# Pair counts in a tall periodic cell

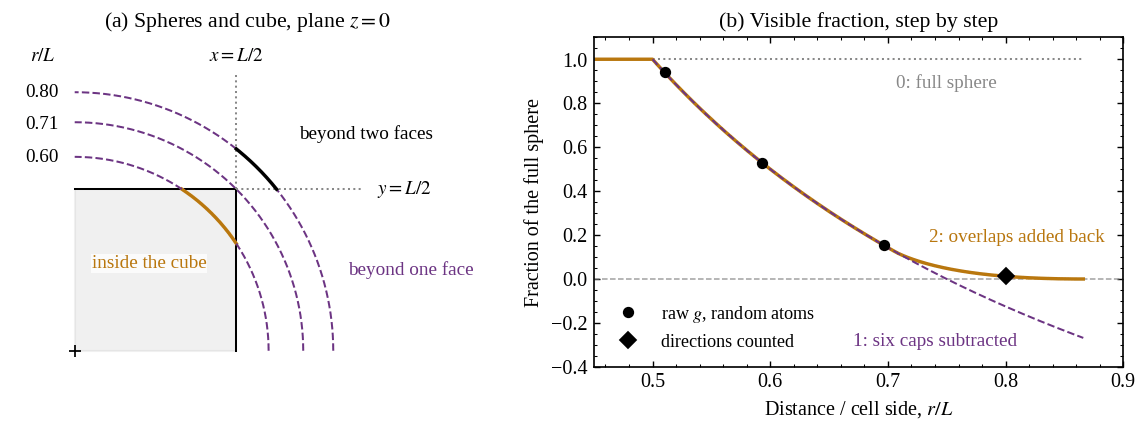

## Exercise

In a simulation with periodic boundaries, each pair of atoms is usually counted once, at the separation between nearest periodic copies. For a cubic cell of side $L$, these separation vectors fill a cube centred on the origin. Panel (a) shows a quarter of its central cross-section, with spheres of three radii $r$.

The pair distribution function $g(r)$ compares the count at distance $r$ with that expected for a full spherical shell. Where the sphere leaves the cube, pairs are missing. The orange curve in panel (b) gives the fraction of the sphere still inside. The round points are uncorrected $g$ values from simulated cells of independently placed random atoms, which have no structure of their own.

You plan a cell with a square base of side 2.0 nm and a height of 4.0 nm. All its angles are right angles.

1. What uncorrected $g$ would random atoms give in this cell at $r=1.2$ nm?
2. What would they give at $r=1.6$ nm?
3. At the same density, the same number of atoms could fill a cube of equal volume. Which cell shows more of the sphere at 1.6 nm?

Use readings from the figure, without integrating over the sphere.

## Solution

**The scaling.** Enlarging cell and sphere together leaves the visible fraction unchanged, so only ratios of lengths matter. With $L=2.0$ nm for the base, the two distances are $r/L=0.60$ and $0.80$. The top and bottom faces lie 2.0 nm from the origin, beyond both spheres. Only the four side faces cut.

**1. Count faces.** In panel (a), the arc for 0.60 passes beyond one face at a time. The pieces cut off, called caps, are therefore separate, and their areas simply add.

At 0.60 in panel (b), the orange curve reads 0.50. In the cube, six equal caps have removed the other 0.50. Four caps of the same size remove

$$\frac46\times0.50=0.33,$$

so random atoms would give $g\approx0.67$ in the tall cell.

**2. Count edges too.** The arc for 0.80 has a black stretch beyond two faces. Here neighbouring caps overlap, and subtracting both removes that patch twice. Panel (b) shows the total error as the gap between the dashed and orange curves.

At 0.80, the dashed curve reads about $-0.12$ and the orange one about 0.01. This gives two quantities for the cube:

- six caps, added without regard to overlap: $1-(-0.12)=1.12$
- all overlaps together: $0.01-(-0.12)=0.13$

Each overlap belongs to one edge of the cube, and a cube has twelve. They remain separate from each other until the sphere reaches the corners, at $r/L=\sqrt3/2\approx0.87$, where the orange curve ends.

The tall cell keeps four of the six caps and, with them, the four overlaps at its vertical edges:

$$1-\frac46\times1.12+\frac4{12}\times0.13
=1-0.747+0.043\approx0.30 .$$

Random atoms would give $g\approx0.30$. The cube with the same base shows almost nothing at this distance. Moving just two faces out of the way has opened up nearly a third of the sphere.

**3. Compare equal volumes.** The tall cell has a volume of $2.0\times2.0\times4.0=16$ nm³. A cube of that volume has side $16^{1/3}=2.52$ nm, which puts 1.6 nm at

$$\frac rL=\frac{1.6}{2.52}=0.635 .$$

The orange curve there reads about 0.36, against 0.30 for the tall cell. The cube shows more. Its advantage is larger still at 1.2 nm: $r/L=0.48$ lies on the flat part of the curve, so the whole sphere is visible, while the tall cell shows two thirds.

**Using the result.** Dividing an uncorrected $g$ by the visible fraction restores the value 1 for random atoms. For a real liquid or glass, it gives the average over the visible directions. This equals the average over the full sphere only if the hidden directions have the same mean pair density.